# Transit frequency with access resistances and output conductance

## The circuit

**Student:** If the gate current charges the capacitance $C_{gs}+C_{gd}$, and the drain current is $g_m$ times the gate voltage, the current gain falls to one at $g_m/[2\pi(C_{gs}+C_{gd})]$. A series resistor passes on whatever current it receives. How could source and drain resistances change a ratio of currents?

**Lecturer:** By changing the drain-source voltage of the transistor that sits between them. We will derive

$$\frac{1}{2\pi f_T}=\frac{(C_{gs}+C_{gd})\,[1+g_{ds}(R_s+R_d)]+g_mC_{gd}(R_s+R_d)}{g_m}\tag{1}$$

for the transit frequency $f_T$, and a circuit with three internal nodes is enough. Call the nodes g, d and s, and define the internal signal voltages $u=v_g-v_s$ and $w=v_d-v_s$. Put a capacitance $C_{gs}$ between g and s, and a capacitance $C_{gd}$ between g and d. Let a channel current $g_mu+g_{ds}w$ flow from d to s, where $g_m$ is the transconductance and $g_{ds}$ the output conductance. These four elements are the intrinsic transistor. Three resistors $R_g$, $R_d$ and $R_s$ join the internal nodes to the outer gate, drain and source terminals.

**Student:** A silicon-on-insulator transistor also has a body, and a wafer under the buried oxide. What are you assuming about them?

**Lecturer:** They get no nodes of their own in this model. The other premises are that the signals are small enough for a linear description about a fixed bias, that no direct current flows into the gate, and that the seven elements do not depend on frequency. I take $g_m$ and $C_{gs}$ positive and the other five non-negative.

Signals vary as $e^{j\omega t}$ with $\omega=2\pi f$, and I write $p=j\omega$. The currents $I_g$ and $I_d$ count as positive into the gate and drain terminals. The outer source is grounded. The outer drain is held at a fixed voltage, so for the signal it is grounded too. Under these conditions the ratio $h_{21}=I_d/I_g$ is the short-circuit current gain.

**Student:** Then the output is shorted and $w$ is zero.

**Lecturer:** The short circuit joins the outer terminals. The drain current reaches node d through $R_d$, so $v_d=-R_dI_d$. Both currents leave through $R_s$, so $v_s=R_s(I_g+I_d)$. With the abbreviations

$$R=R_s+R_d,\qquad C_g=C_{gs}+C_{gd},$$

the internal drain-source voltage is

$$w=-RI_d-R_sI_g.\tag{2}$$

Your estimate leaves out this voltage, which drives current through both $g_{ds}$ and $C_{gd}$.

## The solution in closed form

**Student:** Then I want the gain at all frequencies before anything is expanded.

**Lecturer:** The gate current is the sum of the currents in the two capacitors, which have the voltages $u$ and $u-w$ across them. The drain current is the channel current plus the current from d to g through $C_{gd}$. Hence

$$I_g=pC_gu-pC_{gd}w,\qquad I_d=(g_m-pC_{gd})\,u+(g_{ds}+pC_{gd})\,w.\tag{3}$$

To eliminate $u$, multiply the second equation by $pC_g$ and the first by $g_m-pC_{gd}$, and subtract:

$$pC_gI_d-(g_m-pC_{gd})\,I_g=(pK+p^2P)\,w,$$

where

$$K=C_gg_{ds}+g_mC_{gd},\qquad P=C_{gs}C_{gd}.$$

Now insert $w$ from (2) and collect the terms in $I_d$ and $I_g$. The result is

$$h_{21}=\frac{g_m-pB-p^2R_sP}{pA+p^2RP},\tag{4}$$

with two coefficients that have the dimension of capacitance,

$$A=C_g+RK,\qquad B=C_{gd}+R_sK.$$

No expansion has been made, so (4) holds for this circuit at every frequency.

**Student:** That is a ratio of two quadratics. It does not fall as $1/f$, so what do you mean by its transit frequency?

**Lecturer:** At low frequency it does fall as $1/f$. To first order in frequency, (4) gives

$$\frac{1}{h_{21}}=\frac{pA}{g_m}+O(p^2).$$

I define $f_T$ as the frequency at which this low-frequency asymptote has magnitude one:

$$f_T=\lim_{f\to0}f\,\lvert h_{21}\rvert=\frac{g_m}{2\pi A}.\tag{5}$$

Written out, $A=C_g(1+g_{ds}R)+g_mC_{gd}R$, and (5) becomes (1).

**Student:** Could a smaller circuit have shown the same thing?

**Lecturer:** Remove $g_{ds}$ and you lose the term $C_gg_{ds}R$. Remove $C_{gd}$ and you lose $g_mC_{gd}R$. Remove both, and $K$, $P$ and $B$ all vanish, so that $h_{21}=g_m/(pC_{gs})$ whatever the resistances are. In that circuit your opening argument is right. Each of the two corrections needs its own element to convert the voltage $w$ into a current. I have kept $R_s$, $R_d$ and $R_g$ separate so that we can see which of them enter, and in what combination.

## Three delays

**Student:** The elimination hides the mechanism. Why should the correction have those two terms?

**Lecturer:** Follow the gate charge while the drain current changes slowly by $I_d$. The gate current is smaller than $I_d$ by a factor proportional to $\omega$, so to leading order (2) gives $w=-RI_d$. The channel relation $I_d=g_mu+g_{ds}w$ then requires

$$u=\frac{1+g_{ds}R}{g_m}\,I_d.\tag{6}$$

The internal drain voltage has dropped, the output conductance has taken away some current, and the gate must make up for it. By (3) the gate current is $I_g=pq$, with the signal charge $q=C_gu-C_{gd}w$. Therefore

$$\frac{1}{2\pi f_T}=\frac{q}{I_d}=\underbrace{\frac{C_g}{g_m}}_{\tau_0}+\underbrace{\frac{C_g}{g_m}\,g_{ds}R}_{\tau_1}+\underbrace{RC_{gd}}_{\tau_2}.\tag{7}$$

The intrinsic delay $\tau_0$ is your estimate. The delay $\tau_1$ accounts for the charge that goes with the extra gate voltage. The delay $\tau_2$ accounts for the charge drawn onto $C_{gd}$ by the falling drain voltage. Since $\tau_2$ does not contain $g_m$, no increase of transconductance at fixed $R$ and $C_{gd}$ can lift $f_T$ above $1/(2\pi RC_{gd})$.

**Student:** I still miss a term. A source resistor gives negative feedback and divides the transconductance by $1+g_mR_s$. Where is the term $g_mR_sC_{gs}$ in the numerator of (1)?

**Lecturer:** Work out what the outer terminals see. At low frequency the outer gate voltage is $V_g=u+R_sI_d$. With (6) this gives

$$V_g=\frac{D}{g_m}\,I_d,\qquad D=1+g_mR_s+g_{ds}R.$$

The transconductance and the input capacitance measured at the terminals are then

$$g_m^{\mathrm{ext}}=\frac{I_d}{V_g}=\frac{g_m}{D},\qquad C^{\mathrm{ext}}=\frac{q}{V_g}=\frac{A}{D}.\tag{8}$$

Your feedback factor is there, inside $D$. It divides the current and the charge alike, and it cancels in the ratio $g_m^{\mathrm{ext}}/C^{\mathrm{ext}}=g_m/A$. You may use the two terminal quantities together, or the intrinsic quantities in (1). Putting $g_m^{\mathrm{ext}}$ into (1) counts the resistances twice.

## The gate resistance

**Student:** And $R_g$ has vanished altogether. A resistor in series with a capacitor is a low-pass filter. It has to slow the transistor down.

**Lecturer:** It lowers the gate current that a given voltage produces. But $h_{21}$ is taken per unit of gate current, and all of that current passes through $R_g$ into node g. Equations (2) and (3) fix $u$, $w$ and $I_d$ once $I_g$ is given, and none of them contains $R_g$. So $R_g$ is absent from (4) at every frequency. It does add to the input impedance, and for a peak amplitude $I_g$ it adds $\tfrac12R_g\lvert I_g\rvert^2$ to the input power. Two such circuits that differ in $R_g$ have the same $f_T$ and need different input powers for the same drain current.

**Student:** That argument needs all the current to go through the resistor. Suppose I put a pad capacitance $C_p$ from the outer gate terminal to ground.

**Lecturer:** Then the generator supplies $I_g(1+pC_pZ_{\mathrm{in}})$, where $Z_{\mathrm{in}}$ is the input impedance without the pad. By (8), $Z_{\mathrm{in}}=D/(pA)+O(1)$, and $R_g$ belongs to the term of order one. The factor in parentheses is $1+C_pD/A+O(p)$, so

$$\frac{1}{2\pi f_T^{\mathrm{pad}}}=\frac{A+DC_p}{g_m}.\tag{9}$$

The pad lowers the transit frequency, and it brings in your factor $D$, because it is charged by the outer voltage. The gate resistance now affects the gain at higher orders in frequency, but it is still absent from the transit frequency.

## Numbers near the triode edge

**Student:** The corrections are products of a resistance with something parasitic. Are they large enough to matter?

**Lecturer:** Take a model of a 45 nm silicon-on-insulator transistor. The gate length enters through the element values, all of which are assumed, so the results belong to the model. Assume $g_m=$ 20 mS, $C_{gs}=$ 10 fF, $R_s=$ 8 Ω and $R_d=$ 12 Ω. To represent a bias near the triode edge, assume a large output conductance, $g_{ds}=$ 10 mS, and a large gate-drain capacitance, $C_{gd}=$ 6 fF. For comparison, represent a bias well inside saturation by the assumed values $g_{ds}=$ 2 mS and $C_{gd}=$ 3 fF, with the other elements unchanged. Equation (7) gives the following.

| Quantity | Near the triode edge | In saturation |
|---|---|---|
| $C_g$ (fF) | 16 | 13 |
| $A$ (fF) | 21.6 | 14.7 |
| $\tau_0$ (ps) | 0.800 | 0.650 |
| $\tau_1$ (ps) | 0.160 | 0.0260 |
| $\tau_2$ (ps) | 0.120 | 0.0600 |
| $1/(2\pi\tau_0)$ (GHz) | 199 | 245 |
| $f_T$ (GHz) | 147 | 216 |

Your estimate is too high by 35 percent near the triode edge and by 13.2 percent in saturation, with the same resistors. The total delay is linear in $R$ with slope $K/g_m$. Each ohm of access resistance adds 14 fs near the edge and 4.30 fs in saturation.

**Student:** Could I keep the $RC_{gd}$ term and drop the output conductance?

**Lecturer:** In saturation $\tau_1$ is the smaller of the two corrections, and dropping it overestimates $f_T$ by 3.7 percent. Near the triode edge it is the larger one, and the error grows to 17 percent.

The plot below shows $f_T$ against $R$, with and without $\tau_1$, for the two sets of intrinsic elements held fixed; the table corresponds to $R=$ 20 Ω. Each pair of curves starts at your estimate $1/(2\pi\tau_0)$ for $R=0$ and falls as the resistance grows. The gap within a pair is the effect of the output conductance, and it is wider near the triode edge than in saturation.

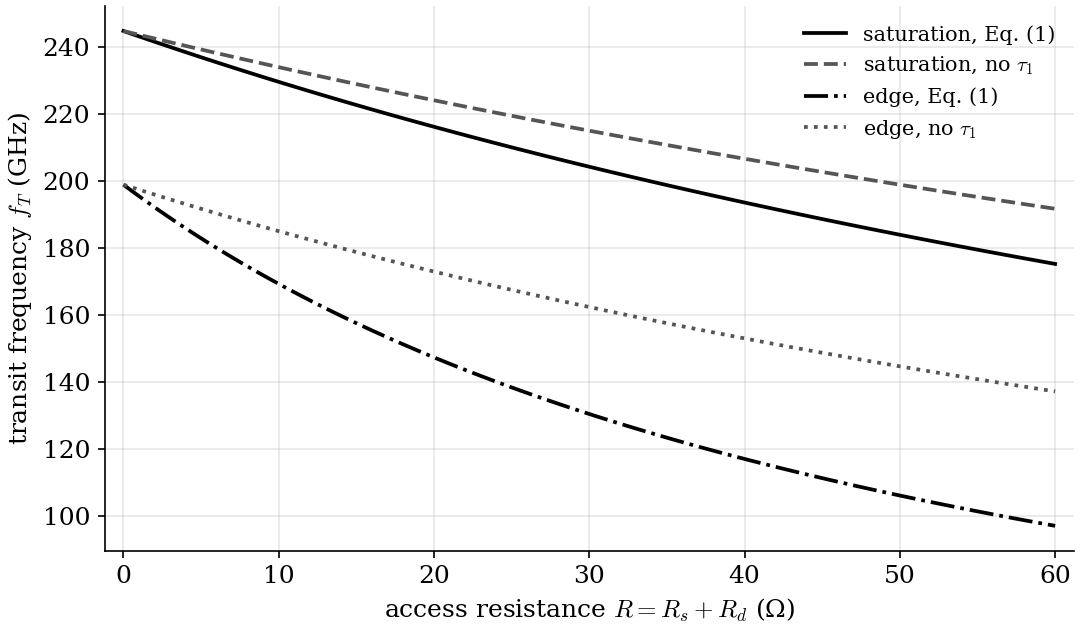

**Student:** And what does the wrong transconductance cost?

**Lecturer:** Near the edge $D=$ 1.36, so $g_m^{\mathrm{ext}}=$ 14.7 mS and $C^{\mathrm{ext}}=$ 15.9 fF. Their ratio returns $f_T=$ 147 GHz. Putting $g_m^{\mathrm{ext}}$ into (1) gives 112 GHz instead.

**Student:** But your $C^{\mathrm{ext}}$ is within one percent of $C_g$. So I could use $g_m^{\mathrm{ext}}/(2\pi C_g)$ and forget the rest.

**Lecturer:** Subtract the two capacitances, using (8):

$$C^{\mathrm{ext}}-C_g=\frac{g_m\,(C_{gd}R_d-C_{gs}R_s)}{D}.$$

Your shortcut agrees with (1) when $C_{gd}R_d=C_{gs}R_s$. The assumed values near the edge come close to that balance, with 0.0720 ps against 0.0800 ps. In the saturation set the first product is 0.0360 ps, and the shortcut gives 204 GHz where (1) gives 216 GHz.

## Where the gain really equals one

**Student:** You defined $f_T$ from an asymptote at low frequency, and then quoted values above a hundred gigahertz. Is the gain of your circuit equal to one at $f_T$?

**Lecturer:** No. Near the triode edge it is 1.09 there. Setting $p=j\omega$ in (4) gives

$$\lvert h_{21}\rvert^2=\frac{(g_m+\omega^2R_sP)^2+\omega^2B^2}{\omega^2\,(A^2+\omega^2R^2P^2)}.\tag{10}$$

The term in $B$ is a contribution in quadrature with $g_m$. At $f_T$ its size relative to $g_m$ is $B/A=$ 0.381, and the asymptote leaves it out. Setting (10) equal to one gives a quadratic in $\omega^2$,

$$a_4\omega^4+a_2\omega^2-g_m^2=0,$$

with

$$a_4=(R^2-R_s^2)P^2,\qquad a_2=A^2-B^2-2g_mR_sP.$$

**Student:** That $a_2$ is a difference. It could be negative, and with $R_d=0$ the gain would then never fall to one.

**Lecturer:** Factor $A^2-B^2$ into $A-B=C_{gs}+R_dK$ and $A+B=C_{gs}+2C_{gd}+(2R_s+R_d)K$. The product contains the term $2R_sC_{gs}K$, and the part $2R_sC_{gs}g_mC_{gd}$ of that term cancels the subtraction. What remains is

$$a_2=(C_{gs}+R_dK)(C_{gs}+2C_{gd}+R_dK)+2R_sR_dK^2+2R_sC_{gs}C_gg_{ds},$$

which is positive. Since $a_4\ge0$, there is one positive root for $\omega^2$, and the gain crosses one at the frequency

$$f_u=\frac{1}{2\pi}\left[\frac{2g_m^2}{a_2+\sqrt{a_2^2+4a_4g_m^2}}\right]^{1/2}.\tag{11}$$

Near the triode edge $f_u=$ 163 GHz, which is 10.7 percent above $f_T$. In saturation $f_u=$ 228 GHz, which is 5.7 percent above $f_T$. So the distinction matters more for the set with large $g_{ds}$ and $C_{gd}$.

**Student:** Then how low must the frequency be for $f\lvert h_{21}\rvert$ to give your $f_T$?

**Lecturer:** Expand (10) in powers of $\omega^2$ and take the square root:

$$f\,\lvert h_{21}\rvert=f_T\left[1+\tfrac12\kappa\,\omega^2+O(\omega^4)\right],\qquad \kappa=\frac{B^2}{g_m^2}+\frac{2R_sP}{g_m}-\frac{R^2P^2}{A^2}.$$

There is no term linear in frequency. Near the edge $\kappa=$ 0.215 ps², so at 10 GHz the correction is 0.042 percent. The full expression (10) gives these values, to be compared with $f_T=$ 147.37 GHz.

| $f$ (GHz) | $\lvert h_{21}\rvert$ | $f\lvert h_{21}\rvert$ (GHz) |
|---|---|---|
| 10 | 14.7 | 147.43 |
| 50 | 2.98 | 148.92 |
| 100 | 1.53 | 153.48 |
| 150 | 1.07 | 160.80 |

**Student:** Equation (1) treats source and drain resistance alike, although the gate current flows through the source resistor and not through the drain resistor. Doesn't that asymmetry show anywhere?

**Lecturer:** It is the term $R_sI_g$ in (2), which is one order higher in frequency than $RI_d$. It drops out of $f_T$ and stays in $f_u$. Move resistance from drain to source at fixed $R$. Then $A$ is unchanged, while $a_2$ and $a_4$ both decrease, so the root $f_u$ rises. Near the edge, with all 20 Ω in the drain, $f_u=$ 153 GHz. With all of it in the source, $f_u=$ 189 GHz. In both cases $f_T$ remains 147 GHz.

## Comparison with the general statement

**Student:** All this rests on four intrinsic elements. Give the channel a delay, or add a drain-source capacitance, and I expect new terms in (1).

**Lecturer:** Then replace the intrinsic transistor by an arbitrary linear two-port, keeping the three resistors:

$$I_g=y_{11}u+y_{12}w,\qquad I_d=y_{21}u+y_{22}w.$$

Eliminating $u$ gives $y_{11}I_d-y_{21}I_g=\Delta\,w$, with the determinant $\Delta=y_{11}y_{22}-y_{12}y_{21}$. Equation (2) follows from current conservation and Ohm's law, so it still holds, and

$$h_{21}=\frac{y_{21}-R_s\Delta}{y_{11}+R\,\Delta}.\tag{12}$$

Again $R_g$ is absent. Now suppose that the four admittances have power series about $p=0$ and that no direct current enters the gate. Then

$$y_{11}=pC_g+O(p^2),\qquad y_{12}=-pC_{gd}+O(p^2),$$

$$y_{21}=g_m+O(p),\qquad y_{22}=g_{ds}+O(p).$$

These expansions define the four parameters. In terms of the gate charge $q$ at low frequency, $C_g=\partial q/\partial u$ at fixed $w$ and $C_{gd}=-\partial q/\partial w$ at fixed $u$, and $C_{gs}$ stands for their difference. The determinant is

$$\Delta=p\,(C_gg_{ds}+g_mC_{gd})+O(p^2)=pK+O(p^2).$$

The denominator of (12) is therefore $pA+O(p^2)$, and the numerator is $g_m+O(p)$. For positive $g_m$ and $A$, the limit (5) gives (1) again.

**Student:** So where did my delay and my capacitance go?

**Lecturer:** Into the $O(p)$ terms of $y_{21}$ and $y_{22}$. In the determinant these are multiplied by $y_{12}$ or $y_{11}$, which are already of order $p$. In the numerator they stand beside $g_m$. Either way they first reach $1/h_{21}$ at order $p^2$.

For a numerical case, keep $y_{11}$ and $y_{12}$ of the small circuit and take

$$y_{21}=g_me^{-p\tau_c}-pC_{gd},\qquad y_{22}=g_{ds}+p\,(C_{gd}+C_{ds}),$$

with an assumed channel delay $\tau_c=$ 0.2 ps and an assumed drain-source capacitance $C_{ds}=$ 4 fF. The other values are those near the triode edge. Equation (12), solved numerically for the crossing, gives the last column here.

| Quantity | Small circuit | With delay and $C_{ds}$ |
|---|---|---|
| $f_T$ (GHz) | 147.37 | 147.37 |
| $f\lvert h_{21}\rvert$ at 10 GHz (GHz) | 147.43 | 147.49 |
| $f_u$ (GHz) | 163 | 182 |

**Student:** So the crossing (11) belongs to the small circuit, and it moves when I add elements or shift resistance from drain to source. The transit frequency (1) does not move.

**Lecturer:** Yes, provided the additions leave the intrinsic $g_m$, $g_{ds}$, $C_g$ and $C_{gd}$ unchanged and lie inside the access resistances; the pad in (9) lies outside them. Under the premises we used, namely a linear three-terminal device, no direct gate current, admittances with power series about zero frequency, and constant series resistances, the first-order term of $1/h_{21}$ is fixed by those four parameters and the sum $R_s+R_d$. The small circuit has one element for each of the four, which is why it reproduces the general transit frequency term by term.